## Appendix: Escape of a redepositing etch product from a blind hole

### Problem

A cylindrical blind hole has a tungsten side wall. In each etch cycle the wall releases a tungsten oxychloride product, which can redeposit on the wall before it reaches the mouth. The data are:

| Quantity | Symbol | Value |
|---|---|---|
| Hole diameter | $d$ | 60 nm |
| Hole depth | $L$ | 1200 nm |
| Redeposition probability per wall collision (assumed) | $\beta$ | 0.005 |
| Gross tungsten removal per cycle, uniform over the wall | $h_0$ | 0.4 nm |

The depth $x$ is measured from the mouth, $x=0$, to the floor, $x=L$. Removed and redeposited amounts are given as equivalent thicknesses: tungsten atoms per wall area divided by the number density of atoms in the tungsten wall.

The model rests on these premises:

1. Product molecules collide with the hole surfaces and not with one another or with other gas molecules.
2. At each collision with the side wall a molecule redeposits with probability $\beta$, and then stays for the rest of the cycle. Otherwise it is re-emitted diffusely, by the cosine law. The first release follows the same law.
3. The floor is inert. It releases no product, takes none up and reflects molecules specularly.
4. A molecule that crosses the mouth does not return.
5. The diameter stays at $d$ throughout the cycle.
6. Results are taken to leading order for $\beta\to0$ and $d/L\to0$ at a fixed value of $(L/d)\sqrt{3\beta}$.

Find:

- **(a)** the probability $P(x)$ that a molecule released at depth $x$ escapes, with its value at the foot of the wall;
- **(b)** the escape probability averaged over uniform wall release;
- **(c)** the depth at which half of the released molecules escape, and the share of the escaping product that was released in the upper half of the hole;
- **(d)** the net tungsten removal per cycle as a function of depth;
- **(e)** the value of $\beta$ at which the average escape probability would be 0.9 in the same hole.

### Solution

#### Axial step between two wall collisions

Let $\alpha$ be the angle between the direction of flight and the hole axis, with $0<\alpha<\pi$. Let $\varphi$ be the angle between the inward wall normal and the projection of the flight onto the cross-section, with $-\pi/2<\varphi<\pi/2$. The cosine of the angle to the normal is $\sin\alpha\cos\varphi$, and the element of solid angle is $\sin\alpha\,d\alpha\,d\varphi$. The cosine law therefore gives the probability

$$
dw=\frac{1}{\pi}\,\sin^2\!\alpha\,\cos\varphi\;d\alpha\,d\varphi ,
$$

whose integral over both ranges is 1.

In the cross-section the flight runs along a chord of length $d\cos\varphi$. The axial displacement up to the next wall collision is thus

$$
z=d\cos\varphi\,\cot\alpha .
$$

Replacing $\alpha$ by $\pi-\alpha$ reverses $z$ and leaves $dw$ unchanged, so $\langle z\rangle=0$. The mean square is

$$
\langle z^2\rangle=\frac{d^2}{\pi}\int_{-\pi/2}^{\pi/2}\cos^3\!\varphi\,d\varphi\int_0^{\pi}\cos^2\!\alpha\,d\alpha
=\frac{d^2}{\pi}\cdot\frac43\cdot\frac{\pi}{2}=\frac{2d^2}{3}.
$$

Diffuse re-emission makes successive steps independent. The molecule therefore performs a symmetric random walk along the axis, and each landing on the wall ends the walk with probability $\beta$. Molecular mass and temperature do not enter, because the step distribution is purely geometric.

#### Equation for the escape probability

A molecule emitted at $x$ lands next at $x+z$ and survives that landing with probability $1-\beta$. Away from the two ends,

$$
P(x)=(1-\beta)\,\langle P(x+z)\rangle .
$$

Define the length

$$
\lambda=\frac{d}{\sqrt{3\beta}}
$$

and the scaled variables $\xi=x/\lambda$ and $\zeta=z/\lambda$. Then

$$
\langle\zeta^2\rangle=\frac{2d^2}{3}\cdot\frac{3\beta}{d^2}=2\beta .
$$

For a smooth function $P(\xi)$, expansion to second order gives

$$
\langle P(\xi+\zeta)\rangle=P+\tfrac12\langle\zeta^2\rangle\frac{d^2P}{d\xi^2}+o(\beta)
=P+\beta\,\frac{d^2P}{d\xi^2}+o(\beta).
$$

The remainder is $o(\beta)$ because $\langle z^2\rangle$ is finite: the part of $\langle z^2\rangle$ that comes from steps longer than any fixed fraction of $\lambda$ vanishes as $\lambda/d\to\infty$. Insertion into the walk equation and division by $\beta$ leave, to leading order,

$$
\frac{d^2P}{d\xi^2}=P,\qquad\text{or}\qquad \frac{d^2P}{dx^2}=\frac{P}{\lambda^2}.
$$

#### Boundary conditions and result

At the mouth the steps are short compared with $\lambda$. A molecule whose scaled depth tends to zero crosses the mouth before it redeposits, with a probability that tends to 1. Hence $P(0)=1$.

At the floor, specular reflection reverses the axial motion and leaves the transverse motion unchanged. The blind hole is therefore equivalent to a hole of length $2L$, open at both ends, in which $P(2L-x)=P(x)$. A smooth function with this symmetry has $P'(L)=0$.

The general solution is

$$
P=A\cosh\frac{L-x}{\lambda}+B\sinh\frac{L-x}{\lambda}.
$$

The floor condition gives $B=0$, and the mouth condition gives $A=1/\cosh(L/\lambda)$. Therefore

$$
\boxed{P(x)=\frac{\cosh[(L-x)/\lambda]}{\cosh(L/\lambda)},\qquad \lambda=\frac{d}{\sqrt{3\beta}}}
$$

#### (a) Numbers for the hole

The decay length is

$\lambda$ = 60 nm / √(3 × 0.005) = 490 nm.

The ratio of depth to decay length, called $\Lambda$ below, is

$\Lambda=L/\lambda$ = 1200 nm / 490 nm = 2.45.

At the foot of the wall, $x=L$, the escape probability is

$P(L)=1/\cosh\Lambda$ = 0.171.

Of the molecules released there, 82.9 % redeposit inside the hole.

#### (b) Average over uniform release

Each depth interval of the cylindrical wall has an area proportional to its length, so the average is taken over $x$:

$$
\bar P=\frac1L\int_0^L P(x)\,dx=\frac{\lambda}{L}\,\frac{\sinh(L/\lambda)}{\cosh(L/\lambda)}
=\frac{\tanh\Lambda}{\Lambda}.
$$

With the value of $\Lambda$ from part (a), $\bar P$ = 0.402. The hole thus loses 40.2 % of the released product, and 59.8 % redeposits.

Since $\Lambda=(L/d)\sqrt{3\beta}$, the average depends on the aspect ratio $L/d$ and on $\beta$, and not on $L$ and $d$ separately. For $\Lambda\to0$ it tends to 1. For $\Lambda\to\infty$ it approaches $1/\Lambda$, so doubling the aspect ratio then halves the escaping fraction.

#### (c) Half-escape depth and origin of the escaping product

Setting $P(x_{1/2})=\tfrac12$ gives

$$
x_{1/2}=L-\lambda\,\operatorname{arcosh}\!\left(\tfrac12\cosh\Lambda\right).
$$

This depth lies in the hole if $\cosh\Lambda\ge2$. Here $\cosh\Lambda$ = 5.83, so the condition is met, and

$x_{1/2}$ = 351 nm.

The share of the escaping product that was released between the mouth and $x=L/2$ is

$$
s=\frac{\int_0^{L/2}P\,dx}{\int_0^{L}P\,dx}
=\frac{\sinh\Lambda-\sinh(\Lambda/2)}{\sinh\Lambda}
=1-\frac{1}{2\cosh(\Lambda/2)} .
$$

The last form uses $\sinh\Lambda=2\sinh(\Lambda/2)\cosh(\Lambda/2)$. The result is $s$ = 0.730: the upper half of the wall supplies 73.0 % of the product that leaves.

#### (d) Net removal along the wall

The net removal at depth $x$ is the gross removal minus the tungsten that redeposits at $x$. The redeposited tungsten may have been released at any depth, so its amount requires a separate argument.

Let $G(x,x')\,dx'$ be the probability that a molecule released at $x$ redeposits between $x'$ and $x'+dx'$. Every molecule either escapes or redeposits, hence

$$
\int_0^L G(x,x')\,dx'=1-P(x).
$$

Let $q(z)$ be the probability density of the axial step; it is even in $z$. With the mirror image of the floor included, the density for a flight from $x$ to $x'$ is

$$
K(x,x')=q(x'-x)+q(2L-x-x'),
$$

which is symmetric in $x$ and $x'$. A path that redeposits at its $n$th landing has the weight $\beta(1-\beta)^{n-1}$ times a product of $n$ factors $K$. The reversed path has the same weight. Summation over all paths that remain inside the hole gives $G(x,x')=G(x',x)$.

For uniform release, the redeposited thickness at $x$ is therefore

$$
h_{\rm re}(x)=h_0\int_0^L G(x',x)\,dx'=h_0\int_0^L G(x,x')\,dx'=h_0\,[1-P(x)],
$$

and the net removal is

$$
h(x)=h_0-h_{\rm re}(x)=h_0\,P(x).
$$

The net removal profile has the same shape as the escape probability:

| Depth $x$ (nm) | $P(x)$ | Redeposited (nm) | Net removal (nm) |
|---|---|---|---|
| 0 | 1 | 0 | 0.4 |
| 300 | 0.552 | 0.179 | 0.221 |
| 600 | 0.317 | 0.273 | 0.127 |
| 900 | 0.205 | 0.318 | 0.0818 |
| 1200 | 0.171 | 0.331 | 0.0686 |

The mean net removal is $h_0\bar P$ = 0.4 nm × 0.402 = 0.161 nm per cycle. A uniform gross removal thus yields a non-uniform net removal, which is larger at the mouth than at the foot by the factor $\cosh\Lambda$ = 5.83.

The net removal $h(x)=h_0P(x)$ from part (d) is plotted against depth for the assumed $\beta$ and for values ten times smaller and ten times larger, with $d$ = 60 nm, $L$ = 1200 nm and $h_0$ = 0.4 nm held fixed. The gap between each curve and the horizontal line is the redeposited thickness. As $\beta$ increases, this gap widens and the net removal becomes confined to the region near the mouth.

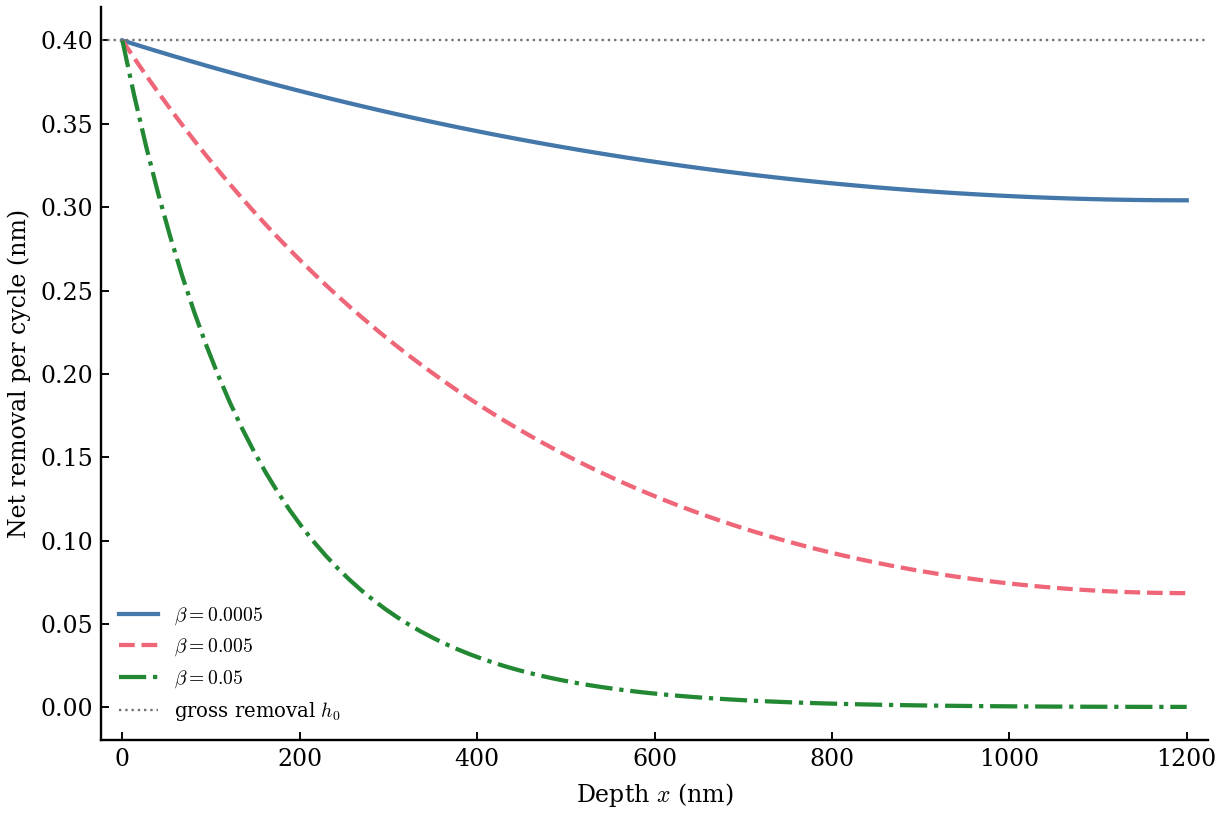

#### (e) Redeposition probability for a required average escape

The function $\tanh\Lambda/\Lambda$ has the derivative

$$
\frac{d}{d\Lambda}\frac{\tanh\Lambda}{\Lambda}=\frac{2\Lambda-\sinh2\Lambda}{2\Lambda^2\cosh^2\!\Lambda}<0
\qquad(\Lambda>0),
$$

because $\sinh2\Lambda>2\Lambda$. It falls from 1 to 0, so each required average between these limits belongs to one value $\Lambda_{\rm r}$. The numerical root of $\tanh\Lambda_{\rm r}/\Lambda_{\rm r}$ = 0.9 is $\Lambda_{\rm r}$ = 0.584.

Solving $\Lambda_{\rm r}=(L/d)\sqrt{3\beta_{\rm r}}$ for the redeposition probability gives

$$
\beta_{\rm r}=\frac{\Lambda_{\rm r}^2}{3}\left(\frac dL\right)^2 .
$$

With $d/L$ = 60 nm / 1200 nm = 0.0500, the required value is $\beta_{\rm r}$ = 2.84 × 10⁻⁴. This is smaller than the assumed $\beta$ by a factor of 17.6.

### Results

| Quantity | Value |
|---|---|
| Decay length $\lambda$ | 490 nm |
| Escape probability at the foot, $P(L)$ | 0.171 |
| Average escape probability, $\bar P$ | 0.402 |
| Half-escape depth, $x_{1/2}$ | 351 nm |
| Share of escaping product from the upper half, $s$ | 0.730 |
| Net removal at the foot | 0.0686 nm per cycle |
| $\beta$ for an average escape of 0.9 | 2.84 × 10⁻⁴ |

These values belong to the model with the assumed $\beta$ and the premises listed in the problem.